# Two coupled rings, one with gain: where the modes merge

**Lecturer:** Let us fix the model first. A silicon ring with loss sits beside a hybrid indium phosphide on silicon ring with gain. Both are tuned to the angular frequency $\omega_0$. The amplitudes $a_1$ and $a_2$ are scaled so that $|a_j|^2$ is the energy stored in ring $j$, and they vary as $e^{-i\omega t}$. The coupling $u$ is real, positive and the same in both directions. The energy decay rate $k_j$ is defined by ring $j$ alone: without coupling, its energy follows $e^{-k_jt}$. Gain that exceeds the loss of its ring makes $k_j$ negative. The gain is unsaturated, all rates are constant, and nothing is fed in from outside.

**Student:** And the numbers?

**Lecturer:** For this model pair we assume $k_1=$ 60 ns$^{-1}$ in the lossy ring and a net energy gain rate $g=$ 20 ns$^{-1}$ in the other, also assumed, so $k_2=-g$. We want the coupling at which the two eigenfrequencies and their eigenvectors merge, the exceptional point.

## The wrong attempt

**Lecturer:** Put your attempt on the board under the label "wrong". It contains a faulty line, and its answer is wrong.

**Student:** Under protest. Here it is.

> **WRONG: do not use this result.**
>
> Each ring decays at its rate $k_j$, and the coupling moves light between them:
>
> $$\dot a_1=-i\omega_0a_1-k_1a_1-iu\,a_2,\qquad \dot a_2=-i\omega_0a_2-k_2a_2-iu\,a_1 .$$
>
> Inserting $e^{-i\omega t}$ gives
>
> $$(\omega-\omega_0+ik_1)(\omega-\omega_0+ik_2)=u^2,$$
>
> $$\omega_\pm=\omega_0-\frac{i(k_1+k_2)}{2}\pm\sqrt{u^2-\frac{(k_1-k_2)^2}{4}} .$$
>
> The root vanishes at $u=|k_1-k_2|/2$. For the ring pair this is 40 ns$^{-1}$.

**Student:** The quadratic is solved correctly. I checked it twice.

**Lecturer:** It is. The algebra after the first line follows from the first line, so the fault has to be in that line.

## The symptom

**Lecturer:** Set $u=0$ in your equations. What does the energy of the lossy ring do?

**Student:** The amplitude is $a_1(t)=a_1(0)\,e^{-i\omega_0t-k_1t}$. The energy is its squared magnitude, $|a_1(0)|^2e^{-2k_1t}$.

**Lecturer:** Compare that with the definition of $k_1$ at the time $t=1/k_1$, which is 16.7 ps here.

**Student:** The definition leaves a fraction $e^{-1}=$ 0.368 of the energy. My equation leaves $e^{-2}=$ 0.135. So my isolated ring loses energy at twice the rate I gave it.

**Lecturer:** That is the symptom. The faulty line is the first one: $-k_ja_j$ uses an energy decay rate as an amplitude decay rate. Since $|a_j|^2$ decays at twice the rate of $a_j$, the term has to be $-(k_j/2)a_j$.

**Student:** But the exceptional point depends on a difference of the two rates. Doesn't a mistake made equally in both rings cancel?

**Lecturer:** A common added term would cancel. A common factor does not: $2k_1-2k_2=2(k_1-k_2)$. Your equations describe a pair whose energy decay rates are $2k_1$ and $2k_2$, and they place the exceptional point of that other pair.

**Student:** Then perhaps the factor can be hidden in $u$. The coupling also changes the energy in each ring.

**Lecturer:** Set both decay rates to zero. Your formula then gives $\omega_\pm=\omega_0\pm u$, and so does the mended one. The splitting $2u$ of the lossless pair therefore fixes $u$, and no factor is left to hide there. The energy balance shows the same separation. With the mended damping terms,

$$\frac{d|a_1|^2}{dt}=-k_1|a_1|^2+2u\,\mathrm{Im}(a_1^*a_2),$$

$$\frac{d|a_2|^2}{dt}=-k_2|a_2|^2-2u\,\mathrm{Im}(a_1^*a_2).$$

The coupling terms cancel in the sum, which leaves

$$\frac{d}{dt}\left(|a_1|^2+|a_2|^2\right)=-k_1|a_1|^2-k_2|a_2|^2 .$$

Coupling moves energy between the rings, while the $k_j$ account for energy lost or gained. Your first line would double both terms on the right.

## The mended derivation

**Student:** All right. I start again with half the energy rate in each amplitude equation:

$$\dot a_1=-i\omega_0a_1-\frac{k_1}{2}a_1-iu\,a_2,\qquad \dot a_2=-i\omega_0a_2-\frac{k_2}{2}a_2-iu\,a_1 .$$

With $e^{-i\omega t}$ this is the eigenvalue problem $H\mathbf a=\omega\mathbf a$, where

$$H=\begin{pmatrix}\omega_0-ik_1/2&u\\u&\omega_0-ik_2/2\end{pmatrix}.$$

**Lecturer:** Separate what the rings share from what distinguishes them. Define

$$\Omega=\omega_0-\frac{i(k_1+k_2)}{4},\qquad \Delta=\frac{k_1-k_2}{4}.$$

Then

$$H=\Omega\,\mathbb 1+M,\qquad M=\begin{pmatrix}-i\Delta&u\\u&i\Delta\end{pmatrix}.$$

**Student:** Why a quarter, when the matrix contains halves?

**Lecturer:** The diagonal entries differ by $-i(k_1-k_2)/2$. Each lies half that difference from their mean, hence the quarter. The first half comes from passing from energy to amplitude, the second from measuring about the mean.

**Student:** The trace of $M$ is zero and its determinant is $\Delta^2-u^2$. Its eigenvalues are therefore $\pm\sqrt{u^2-\Delta^2}$, and

$$\omega_\pm=\omega_0-\frac{i(k_1+k_2)}{4}\pm\sqrt{u^2-\frac{(k_1-k_2)^2}{16}} .$$

They merge at

$$u_{\rm EP}=\frac{|k_1-k_2|}{4}.$$

But equal eigenvalues do not prove equal eigenvectors. The unit matrix has equal eigenvalues and two independent eigenvectors.

**Lecturer:** A fair objection. Multiplication gives $M^2=(u^2-\Delta^2)\mathbb 1$. At $u=|\Delta|$ with $k_1\neq k_2$, we have $M^2=0$ but $M\neq0$. A nonzero two-by-two matrix with zero determinant has a one-dimensional null space, so one eigenvector direction remains. From $-i\Delta a_1+u a_2=0$ it is

$$\mathbf a_{\rm EP}\propto\begin{pmatrix}1\\ i\,\mathrm{sgn}(k_1-k_2)\end{pmatrix}.$$

The two rings hold equal energy, a quarter cycle apart in phase. If $k_1=k_2$, the merger would need $u=0$. Then $M=0$, both eigenvectors survive, and there is no exceptional point.

**Student:** Can I see the eigenvectors approach each other, instead of finding them merged at the end?

**Lecturer:** For $u>|\Delta|$ let $S=\sqrt{u^2-\Delta^2}$, which is real. The eigenvectors are

$$\mathbf v_\pm=\begin{pmatrix}u\\ \pm S+i\Delta\end{pmatrix},\qquad \mathbf v_\pm^\dagger\mathbf v_\pm=u^2+S^2+\Delta^2=2u^2 .$$

Their inner product is $\mathbf v_+^\dagger\mathbf v_-=u^2-(S-i\Delta)^2=2\Delta(\Delta+iS)$, whose magnitude is $2|\Delta|u$. The normalised overlap is therefore

$$\frac{|\mathbf v_+^\dagger\mathbf v_-|}{2u^2}=\frac{|\Delta|}{u}.$$

It rises to 1 as $u$ falls to $|\Delta|$. At your coupling, $u=2|\Delta|$, it is one half.

## More objections

**Student:** Suppose I simply declare my rates to be amplitude rates. Then my formula was right.

**Lecturer:** With amplitude rates $\gamma_j=k_j/2$, the exceptional point is at $|\gamma_1-\gamma_2|/2$. That is the same coupling as $|k_1-k_2|/4$. You may use either set, but the numbers inserted must belong to it. Ours are energy rates.

**Student:** One ring has gain. Should I not subtract the gain from the loss?

**Lecturer:** In the mean, yes: $k_1+k_2=k_1-g$. In the difference the two add: $k_1-k_2=k_1+g$. Hence

$$u_{\rm EP}=\frac{k_1+g}{4},$$

which is 20 ns$^{-1}$ for the model pair.

**Student:** And that is where a mode begins to grow?

**Lecturer:** No. At the exceptional point both amplitudes share the decay rate $(k_1-g)/4$ in their exponential factor, which is positive because $k_1>g$. Below it, for $u<\Delta$, the two amplitude decay rates are

$$\frac{k_1-g}{4}\pm\sqrt{\Delta^2-u^2}.$$

The smaller one reaches zero when $u^2=\Delta^2-(k_1-g)^2/16=k_1g/4$. Growth therefore begins below $u=\sqrt{k_1g}/2$, here 17.3 ns$^{-1}$. This lies below the exceptional point, so the two conditions are distinct.

**Student:** Give me a test in time, then. I put all the energy in the lossy ring at $t=0$, with $u=u_{\rm EP}$.

**Lecturer:** Because $M^2=0$, the exponential series of $-iMt$ stops after its linear term:

$$\mathbf a(t)=e^{-i\Omega t}(\mathbb 1-iMt)\,\mathbf a(0).$$

With $a_1(0)=1$ and $a_2(0)=0$,

$$a_1=e^{-i\Omega t}(1-\Delta t),\qquad a_2=-iu_{\rm EP}t\,e^{-i\Omega t}.$$

The lossy ring is empty once, at $t=1/\Delta=$ 50 ps. Now find the initial rate of change of its energy.

**Student:** From $|a_1|^2=e^{-(k_1+k_2)t/2}(1-\Delta t)^2$, the slope at $t=0$ is

$$-\frac{k_1+k_2}{2}-2\Delta=-\frac{k_1+k_2}{2}-\frac{k_1-k_2}{2}=-k_1 .$$

That is the energy decay rate I was given. The other ring is empty at that instant and returns nothing yet.

**Lecturer:** So the mended result passes the test that exposed the slip.

## The size of the error

**Student:** It is still just a factor of two. What does it do to the ring pair?

**Lecturer:** Evaluate the mended formulas at both couplings. The frequency splitting is $2\sqrt{u^2-\Delta^2}/(2\pi)$.

| Quantity | Correct coupling | Coupling from the slip |
|---|---:|---:|
| $u$ in ns$^{-1}$ | 20 | 40 |
| Frequency splitting in GHz | 0 | 11.0 |
| Eigenvector overlap | 1 | 0.500 |

The slip puts the coupling too high by 20 ns$^{-1}$, an error of 100 percent of the correct value.

The plot below shows the coupling at the exceptional point, the value from the slip and the growth threshold against the net gain rate $g$, with $k_1$ held at 60 ns$^{-1}$. The slip doubles the correct coupling at every gain. The growth threshold stays below the exceptional point and meets it only at $g=k_1$.

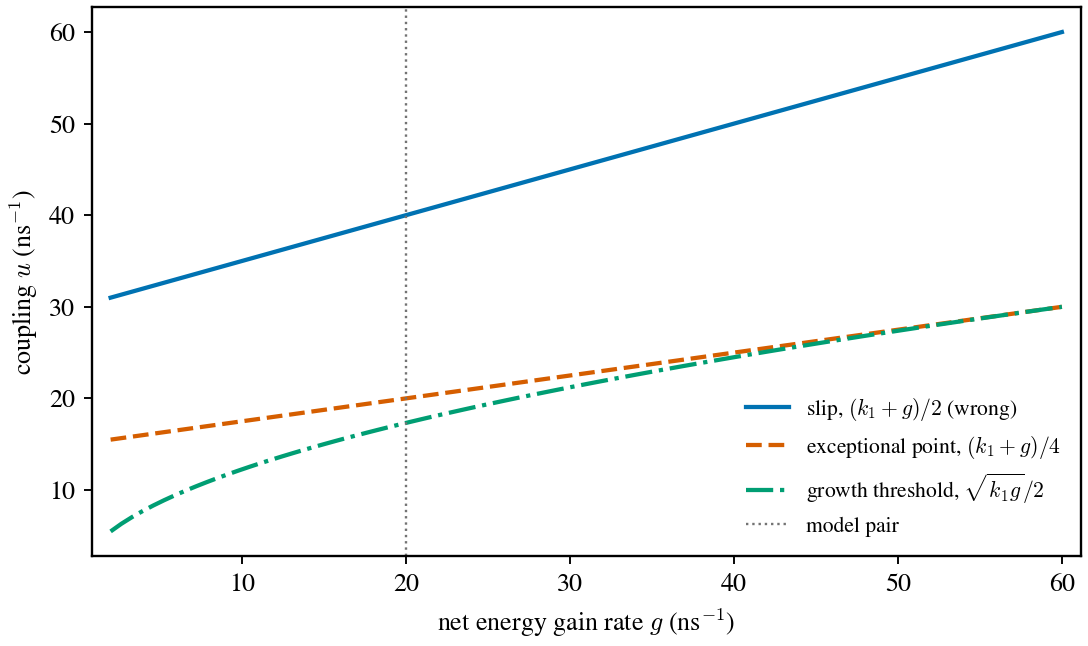

**Student:** Could that splitting disappear within the width of the modes?

**Lecturer:** At the slip's coupling each mode has the energy decay rate $(k_1-g)/2$, here 20 ns$^{-1}$. This is also the full width at half maximum, in angular frequency, of the Lorentzian belonging to one mode. The angular splitting is 3.46 times that width. A pair built to your number would have two separate modes where you promised one.

**Student:** Then I cross out $|k_1-k_2|/2$ and write $|k_1-k_2|/4$, with $k_1$ and $k_2$ labelled as energy decay rates.